# Exchange multiplets and their splitting by anisotropy

## 1. Model and conventions

An **exchange multiplet** is a set of degenerate eigenvectors of the isotropic exchange matrix that symmetry transforms into one another. Its members are patterns of moments (modes), not many-body states. The count of modes in Section 2 is **wrong**; Section 5 mends it.

**Lattice.** The pyrochlore lattice has sites $\mathbf t+\mathbf r_\mu$. Here $\mathbf t$ runs over an fcc lattice of cubic edge $a$, and $\mathbf r_\mu=(a/8)\,\mathbf e_\mu$ with

$$\mathbf e_0=(1,1,1),\quad \mathbf e_1=(1,-1,-1),\quad \mathbf e_2=(-1,1,-1),\quad \mathbf e_3=(-1,-1,1).$$

The space group $G$ is $Fd\bar3m$, with point group $O_h$. The origin is the centre of a tetrahedron and has symmetry $T_d$. Each site is an inversion centre and belongs to two tetrahedra.

**Hamiltonian.** For spins of length $S$, with the sum over ordered pairs,

$$H=\tfrac12\sum_{i\ne j}\mathbf S_i\cdot M_{ij}\,\mathbf S_j . \tag{1}$$

- Nearest neighbours, with unit bond vector $\mathbf n$: $M_{ij}=J\,\mathbb 1+K\,\mathbf n\mathbf n^{\mathsf T}$.
- The twelve sites of the same sublattice at distance $a/\sqrt2$: $M_{ij}=J'\,\mathbb 1$.
- All other pairs: $M_{ij}=0$.

Take $J>0$ (antiferromagnetic), $J'<0$ and $K\ge0$. The $K$ term stands for spin-orbit coupling: it ties spin directions to bonds. The assumed parameters are $S$ = 1.5, $J$ = 1 meV, $J'$ = −0.1 meV and, where anisotropy is switched on, $K$ = 0.2 meV. All numerical results belong to this model.

**Bloch form.** For $K=0$, $M=\mathcal J\otimes\mathbb 1_3$, where $\mathcal J$ acts on site labels. With amplitudes $m_\mu\,e^{i\mathbf k\cdot(\mathbf t+\mathbf r_\mu)}$, it becomes the $4\times4$ matrix

$$\mathcal J_{\mu\nu}(\mathbf k)=2J\cos[\mathbf k\cdot(\mathbf r_\mu-\mathbf r_\nu)]\quad(\mu\ne\nu),\qquad \mathcal J_{\mu\mu}(\mathbf k)=J'\gamma(\mathbf k), \tag{2}$$

where $\gamma=4(c_xc_y+c_yc_z+c_zc_x)$ and $c_x=\cos(k_xa/2)$, and likewise for $y$ and $z$.

The **little group** $G_{\mathbf k}$ consists of the operations that leave $\mathbf k$ unchanged modulo a reciprocal lattice vector. The inequivalent images of $\mathbf k$ under $O_h$ form its **star**; each image is an **arm**.

**Mean field.** A free spin with energy $-\mathbf h\cdot\mathbf S$ has, to first order in $\mathbf h$, the moment $\mathbf m=\langle\mathbf S\rangle=C\,\mathbf h/k_BT$. Here $C=S(S+1)/3$ is the mean of $S_z^2$ over its $2S+1$ states. Replace $\mathbf h_i$ by $\mathbf h_i-\sum_jM_{ij}\mathbf m_j$:

$$(\theta+M)\,m=h,\qquad \theta=k_BT/C . \tag{3}$$

A mode with eigenvalue $\lambda$ has susceptibility $1/(\theta+\lambda)$. On cooling, the paramagnet first becomes unstable at

$$k_BT_c=-\frac{S(S+1)}{3}\,\lambda_{\min}. \tag{4}$$

**Problem.** Take one cubic cell, 16 sites, with periodic boundaries and $K=0$. Find the multiplets and their degeneracies $N$. Then find the share $w$ that the lowest $\mathbf k=0$ multiplet contributes, for $T>T_c$, to the local susceptibility

$$\chi_{\rm loc}=\frac1{48}\operatorname{Tr}(\theta+M)^{-1}=\frac1{48}\sum_{\rm multiplets}\frac{N}{\theta+\lambda}. \tag{5}$$

The allowed wave vectors are $2\pi/a$ times integer triples. Triples that are all even or all odd are reciprocal lattice vectors. Four classes remain: $\Gamma=0$ and

$$X_x=\tfrac{2\pi}{a}(1,0,0),\qquad X_y=\tfrac{2\pi}{a}(0,1,0),\qquad X_z=\tfrac{2\pi}{a}(0,0,1).$$

## 2. A wrong attempt

**This attempt contains one false step, and its answer is wrong.**

**Step 1.** For $K=0$ the matrix $M$ commutes with the space group and, separately, with $O(3)$ acting on all spins alike; the element $-\mathbb 1$ of $O(3)$ stands for time reversal. At a given $\mathbf k$ the symmetry is $G_{\mathbf k}\times O(3)$. Eigenvectors of $\mathcal J(\mathbf k)$ therefore belong to irreps $d$ of $G_{\mathbf k}$ contained in the permutation representation of the four sublattices, Bloch phases included. Each comes with three spin directions.

**Step 2.** At $\Gamma$, $\gamma=12$ and every off-diagonal element of (2) is $2J$. The uniform vector ($A_{1g}$) and the three vectors with zero sum ($T_{2g}$) have

$$\lambda_A=6J+12J',\qquad \lambda_T=-2J+12J' . \tag{6}$$

**Step 3.** At $X_z$, $\gamma=-4$. The cosine in (2) is 1 for the pairs $(0,3)$ and $(1,2)$ and vanishes for the other four pairs. Each coupled pair gives one symmetric and one antisymmetric vector. There are two doublets,

$$\lambda_\pm=\pm2J-4J' . \tag{7}$$

**Step 4.** The threefold rotation about $[111]$ carries $X_z$ into $X_x$ and $X_y$. These are thus the same modes described in other axes, and they add nothing. Every multiplet has $N=3\dim d$.

**Step 5.** The list is then:

| Multiplet | $\lambda$ (meV) | $\dim d$ | $N$ claimed |
|---|---|---|---|
| $\Gamma$, $T_{2g}$ | -3.2 | 3 | 9 |
| $X$, lower | -1.6 | 2 | 6 |
| $X$, upper | 2.4 | 2 | 6 |
| $\Gamma$, $A_{1g}$ | 4.8 | 1 | 3 |

Abbreviate

$$\Sigma_\Gamma=\frac{3}{\theta+\lambda_A}+\frac{9}{\theta+\lambda_T},\qquad \Sigma_X=\frac{6}{\theta+\lambda_-}+\frac{6}{\theta+\lambda_+}. \tag{8}$$

**Wrong answer:**

$$\chi_{\rm loc}^{\rm wrong}=\frac{\Sigma_\Gamma+\Sigma_X}{48},\qquad w^{\rm wrong}=\frac{9/(\theta+\lambda_T)}{\Sigma_\Gamma+\Sigma_X}. \tag{9}$$

At 100 K this assigns the $T_{2g}$ multiplet a share of 0.545.

## 3. The symptom

**Half the modes are missing.** $M$ is a real symmetric $48\times48$ matrix and has 48 independent eigenvectors. The list holds $9+6+6+3=24$.

The loss shows in the Curie law. For $\theta\to\infty$ the couplings drop out of (3), so $\theta\chi_{\rm loc}\to1$. Equation (9) gives $\theta\chi_{\rm loc}^{\rm wrong}\to1/2$.

**Dividing by 24 instead of 48 is no cure.** No site couples to itself or to its own periodic image, so $\operatorname{Tr}M=0$. The expansion

$$\chi_{\rm loc}=\frac1\theta-\frac{\operatorname{Tr}M}{48\,\theta^2}+\dots$$

then has no $\theta^{-2}$ term. But the list gives

$$\sum N\lambda=3\lambda_A+9\lambda_T+6\lambda_-+6\lambda_+=144J'-48J'=96J' .$$

The rescaled susceptibility would contain a spurious term $-4J'/\theta^2$. The relative weights of $\Gamma$ and $X$ are wrong, as well as the total.

**A count without symmetry disagrees too.** Put $J'=0$. For one spin component $x_i$,

$$x^{\mathsf T}\mathcal Jx=J\sum_{\rm tetrahedra}\Big(\sum_{i\in\rm tet}x_i\Big)^2-2J\sum_ix_i^2 . \tag{10}$$

Any pattern that sums to zero on every tetrahedron is an eigenvector with eigenvalue $-2J$. The cell has 8 tetrahedra, which impose 8 conditions on 16 numbers. That leaves at least 8 solutions per spin component, or at least 24 modes. The attempt finds $9+6=15$ at this eigenvalue.

## 4. The faulty line

The fault is in **Step 4**: "the same modes described in other axes". The rotation proves that the three $X$ points have equal eigenvalues. It does not make their eigenvectors equal.

Lattice translations tell them apart. The Bloch factors $e^{i\mathbf k\cdot\mathbf t}$ are:

| $\mathbf t$ | $\Gamma$ | $X_x$ | $X_y$ | $X_z$ |
|---|---|---|---|---|
| $(a/2)(0,1,1)$ | $+1$ | $+1$ | $-1$ | $-1$ |
| $(a/2)(1,0,1)$ | $+1$ | $-1$ | $+1$ | $-1$ |
| $(a/2)(1,1,0)$ | $+1$ | $-1$ | $-1$ | $+1$ |

Any two columns differ. Modes on different arms thus have different eigenvalues of a unitary operator and are orthogonal.

Step 1 is correct, but it concerns one block $\mathcal J(\mathbf k)$. The number $3\dim d$ is the degeneracy **per arm**. The threefold rotation lies outside $G_{X_z}$ and connects different blocks, so the degeneracy it enforces cannot be seen within one of them.

## 5. The mended derivation

### Degeneracy of a multiplet

Let $g$ be a space-group operation with rotation part $R$, and let $P_g$ be the permutation of sites that it produces. Then $P_g\mathcal J=\mathcal JP_g$, and $P_g$ takes a Bloch wave at $\mathbf k$ into one at $R\mathbf k$.

Let $V$ be a space of eigenvectors at $\mathbf k$, with eigenvalue $\lambda$, that carries the irrep $d$ of $G_{\mathbf k}$. The number of arms is the index of the little group,

$$s=\frac{48}{|\bar G_{\mathbf k}|},$$

where $\bar G_{\mathbf k}$ is the point group of $G_{\mathbf k}$ and 48 is the order of $O_h$. Choose one operation $g_j$ that takes $\mathbf k$ to arm $j$, for $j=1,\dots,s$.

1. Each space $P_{g_j}V$ has eigenvalue $\lambda$, because $P_{g_j}$ commutes with $\mathcal J$.
2. Each has dimension $\dim d$, because $P_{g_j}$ is unitary.
3. They are mutually orthogonal, because their wave vectors are inequivalent.

Their direct sum carries the representation of $G$ induced from $d$, which is irreducible by the induction theorem for space groups. With the three spin directions,

$$\boxed{N=3\,s\,\dim d} \tag{11}$$

If two multiplets share an eigenvalue, their values of $N$ add.

### The pyrochlore multiplets

**At $\Gamma$.** The little group has the full point group, so $s=1$. Inversion through a site maps each sublattice onto itself and leaves axial vectors unchanged. All irreps that occur are therefore even, and the characters of the rotation group $O$ suffice.

| | $E$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $A_{1g}$ | 1 | 1 | 1 | 1 | 1 |
| $A_{2g}$ | 1 | 1 | 1 | $-1$ | $-1$ |
| $E_g$ | 2 | $-1$ | 2 | 0 | 0 |
| $T_{1g}$ | 3 | 0 | $-1$ | 1 | $-1$ |
| $T_{2g}$ | 3 | 0 | $-1$ | $-1$ | 1 |
| permutation | 4 | 1 | 0 | 0 | 2 |
| $T_{2g}\otimes T_{1g}$ | 9 | 0 | 1 | $-1$ | $-1$ |

The permutation character counts the sublattices left in place. For this count, $C_4$ and $C_2'$ act like the fourfold rotoinversion and the diagonal mirror of the tetrahedron. The row equals $A_{1g}+T_{2g}$, which confirms the labels in Step 2. The degeneracies are $N=3$ and $N=9$.

**At $X$.** The point group of the little group is $D_{4h}$, of order 16, so $s=3$. Each doublet in (7) has one vector on the pair $(0,3)$ and one on the pair $(1,2)$.

Inversion through $\mathbf r_0$ multiplies the amplitude on sublattice $\mu$ by $e^{2i\mathbf k\cdot(\mathbf r_0-\mathbf r_\mu)}$. At $X_z$ this is $+1$ on the first pair and $-1$ on the second. The operation $(x,y,z)\to(y,-x,-z)$ also belongs to the little group, and it interchanges the pairs. The two operations have no common eigenvector within a doublet, so each doublet is irreducible. Hence $N=3\cdot3\cdot2=18$ for each.

**The symptoms disappear.**

- Count: $3+9+18+18=48$.
- Trace: $3\lambda_A+9\lambda_T+18\lambda_-+18\lambda_+=144J'-144J'=0$.
- At $J'=0$ the level $-2J$ holds $9+18=27=3(16-7)$ modes. One of the 8 conditions from (10) is redundant, since the four tetrahedra of either orientation cover every site once.

The correct answer to the problem is

$$\chi_{\rm loc}=\frac{\Sigma_\Gamma+3\Sigma_X}{48},\qquad w=\frac{9/(\theta+\lambda_T)}{\Sigma_\Gamma+3\Sigma_X}. \tag{12}$$

### Splitting by anisotropy

For $K\ne0$, rotations of the spins alone no longer commute with $M$. The combined operations still do: $g$ permutes the sites and acts on each spin by $(\det R)R$. This is the axial-vector representation $\Gamma_{\rm ax}$.

On each arm, the $3\dim d$ modes of a multiplet decompose under $G_{\mathbf k}$ as

$$d\otimes\Gamma_{\rm ax}=\bigoplus_{d'}n_{d'}\,d',\qquad N'=s\,\dim d' . \tag{13}$$

Here $n_{d'}$ is the multiplicity of $d'$, and $N'$ is the degeneracy of each resulting level. The factor $s$ survives because the argument leading to (11) holds for the combined operations. Anisotropy that respects the space group does not split the arms. Equal irreps $d'$ from different multiplets can mix.

At $\Gamma$, $\Gamma_{\rm ax}=T_{1g}$. The character table gives

$$A_{1g}\otimes T_{1g}=T_{1g},\qquad T_{2g}\otimes T_{1g}=A_{2g}+E_g+T_{1g}+T_{2g}. \tag{14}$$

The nine modes split as $1+2+3+3$, and the two copies of $T_{1g}$ can mix.

**Patterns.** The three components of $\mathbf e_\mu$, read as functions of $\mu$, span the vectors with zero sum. The ninefold multiplet is therefore

$$\mathbf m_\mu=Q\,\mathbf e_\mu ,$$

with $Q$ any real $3\times3$ matrix. An operation of $T_d$ sends $Q$ to $(\det R)\,RQR^{\mathsf T}$, and $\det R$ transforms as $A_{2g}$. So the unit matrix is $A_{2g}$, traceless diagonal matrices are $E_g$, antisymmetric matrices are $T_{2g}$, and symmetric matrices with zero diagonal are $T_{1g}$.

**Eigenvalues.** A site has two neighbours on each other sublattice, both along $\pm(\mathbf e_\mu-\mathbf e_\nu)/\sqrt8$. At $\mathbf k=0$ the anisotropic part $M_K$ of $M$ acts as

$$(M_Km)_\mu=\frac K4\sum_\nu(\mathbf e_\mu-\mathbf e_\nu)\,[(\mathbf e_\mu-\mathbf e_\nu)\cdot\mathbf m_\nu].$$

Use the sums

$$\sum_\nu\mathbf e_\nu=0,\qquad \sum_\nu e_\nu^\alpha e_\nu^\beta=4\delta_{\alpha\beta},\qquad \sum_\nu e_\nu^\alpha e_\nu^\beta e_\nu^\eta=4|\epsilon_{\alpha\beta\eta}|,$$

where $\epsilon$ is the Levi-Civita symbol. For $\mathbf m_\nu=Q\mathbf e_\nu$ they give

$$(M_Km)_\mu=K\left[-(\operatorname{tr}Q)\,\mathbf e_\mu-Q^{\mathsf T}\mathbf e_\mu+\mathbf q\right], \tag{15}$$

with $\mathbf q=(Q_{yz}+Q_{zy},\;Q_{zx}+Q_{xz},\;Q_{xy}+Q_{yx})$.

For $A_{2g}$, $E_g$ and $T_{2g}$, $\mathbf q=0$. Their shifts are $-4\cdot K$, $-K$ and $+K$ respectively.

For $T_{1g}$ take the uniform pattern $\mathbf u_\mu=(1,0,0)$ and its partner $\mathbf v_\mu=(0,e_\mu^z,e_\mu^y)$. The same sums give

$$M_Ku=2Ku+Kv,\qquad M_Kv=2Ku-Kv .$$

The squared norms of $u$ and $v$ are 4 and 8. In the normalised basis, $M$ is

$$\begin{pmatrix}\lambda_A+2\cdot K&K\sqrt2\\ K\sqrt2&\lambda_T-K\end{pmatrix},$$

with eigenvalues

$$\Lambda_\pm=2J+12J'+\tfrac12K\pm\sqrt{\left(4J+\tfrac32K\right)^2+\left(K\sqrt2\right)^2}. \tag{16}$$

For $K>0$ the root lies between $4J+\tfrac32K$ and $4J+\tfrac32K+K\sqrt2$. Hence $\Lambda_-$ lies below the $E_g$ level and above the $A_{2g}$ level.

| Irrep at $\Gamma$ | Eigenvalue | Value (meV) | $N'$ |
|---|---|---|---|
| $A_{2g}$ | $\lambda_T-4\cdot K$ | -4.000 | 1 |
| $T_{1g}$, lower | $\Lambda_-$ | -3.409 | 3 |
| $E_g$ | $\lambda_T-K$ | -3.400 | 2 |
| $T_{2g}$ | $\lambda_T+K$ | -3.000 | 3 |
| $T_{1g}$, upper | $\Lambda_+$ | 5.209 | 3 |

**At $X_z$.** Each of the two coupled pairs has the coupling matrix $2(J\,\mathbb 1+K\mathbf n\mathbf n^{\mathsf T})$, with $\mathbf n$ along $[110]$ or $[1\bar10]$. Spins along $\mathbf n$ have eigenvalues $\lambda_\pm\pm2\cdot K$. The two directions normal to $\mathbf n$ stay at $\lambda_\pm$.

Each sextet on one arm thus splits as $2+4$, and each full multiplet as $18=6+12$. The little group does not mix spins along $z$ with spins normal to $z$. The fourfold level on one arm therefore consists of two separate doublets, which this particular anisotropy leaves coincident.

### Ordering temperature

The lowest eigenvalue lies at $\Gamma$, in the infinite crystal as well as in the cell. The proof has two parts.

1. The nearest-neighbour part of $m^{\mathsf T}Mm$ is a sum over tetrahedra. Each contributes the same $12\times12$ form, whose matrix is half the nearest-neighbour part of $M$ at $\mathbf k=0$. Each site lies in two tetrahedra. So no nearest-neighbour eigenvalue is lower than the lowest one at $\mathbf k=0$.
2. The remaining part is $J'\gamma(\mathbf k)$ times the unit matrix. Since $J'<0$ and $\gamma\le12$, it is at least $12J'$. Equality requires $c_x=c_y=c_z=\pm1$, which is $\Gamma$.

For $K=0$, equation (4) gives

$$k_BT_c=\frac{S(S+1)}3\,(2J-12J'),$$

so $T_c$ = 46.4 K. Nine modes become unstable together.

For $K>0$,

$$k_BT_c=\frac{S(S+1)}3\,(2J-12J'+4\cdot K),$$

so $T_c$ = 58.0 K. The single unstable mode is $A_{2g}$, with $\mathbf m_\mu\propto\mathbf e_\mu$: the four moments of a tetrahedron point all out or all in.

## 6. Size of the error

The slip changes no eigenvalue. By (11) it keeps the fraction $1/s$ of each multiplet.

**Within $\mathbf k=0$ the error is zero.** That star has one arm. The degeneracies 3 and 9, the splitting (14) and both values of $T_c$ come out the same with or without the slip. A check confined to $\mathbf k=0$ cannot detect it.

**At $X$ the error is a factor of 3.**

| Quantity | With the slip | Correct |
|---|---|---|
| $T_{2g}$ multiplet at $\Gamma$ | 9 | 9 |
| Its splitting by $K$ | $1+2+3+3$ | $1+2+3+3$ |
| Each multiplet at $X$ | 6 | 18 |
| Its splitting by $K$ | $2+4$ | $6+12$ |
| All modes of the cell | 24 | 48 |
| Lowest level at $J'=K=0$ | 15 | 27 |

**The weight of the $\mathbf k=0$ multiplet is overstated**, because the modes it competes with are undercounted. From (9) and (12), for $K=0$,

$$\frac{w^{\rm wrong}}{w}=\frac{\chi_{\rm loc}}{\chi_{\rm loc}^{\rm wrong}}=1+\frac{2\Sigma_X}{\Sigma_\Gamma+\Sigma_X}. \tag{17}$$

| $T$ (K) | $w^{\rm wrong}$ | $w$ | Ratio |
|---|---|---|---|
| 50 | 0.887 | 0.734 | 1.21 |
| 100 | 0.545 | 0.303 | 1.80 |
| 300 | 0.427 | 0.219 | 1.95 |
| $\to\infty$ | $3/8$ | $3/16$ | 2 |

At 100 K the attempt overstates the share by 80 %. As $T\to T_c$ from above, $\Sigma_\Gamma$ diverges while $\Sigma_X$ stays finite, and the ratio tends to 1.

At which temperatures does the slip matter? The plot shows $w^{\rm wrong}$ from (9) and $w$ from (12) for $J$ = 1 meV, $J'$ = −0.1 meV and $K=0$, starting just above $T_c$ = 46.4 K. Both shares approach 1 at $T_c$, but they separate quickly on heating and level off towards $3/8$ and $3/16$, so the attempt is nearly right only close to the transition.

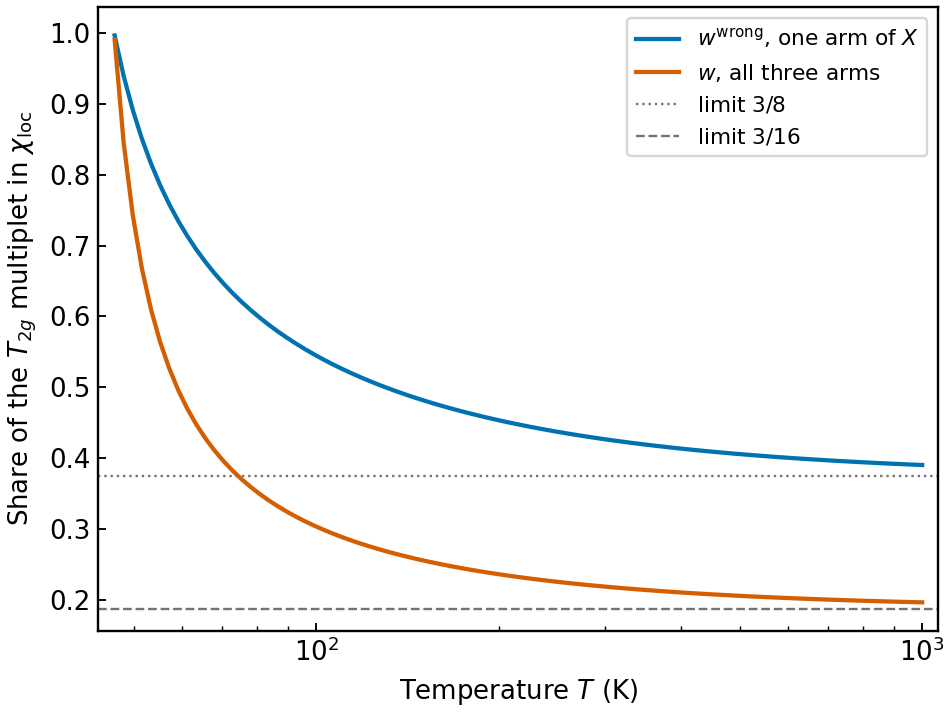

That limit rests on the sign of $J'$, since $\lambda_--\lambda_T=-16J'$. For $J'>0$ and $K=0$ the lowest level of the cell is the lower $X$ multiplet. Then $\Sigma_X$ diverges at the instability and the ratio (17) tends to 3: the attempt finds 6 unstable modes where there are 18.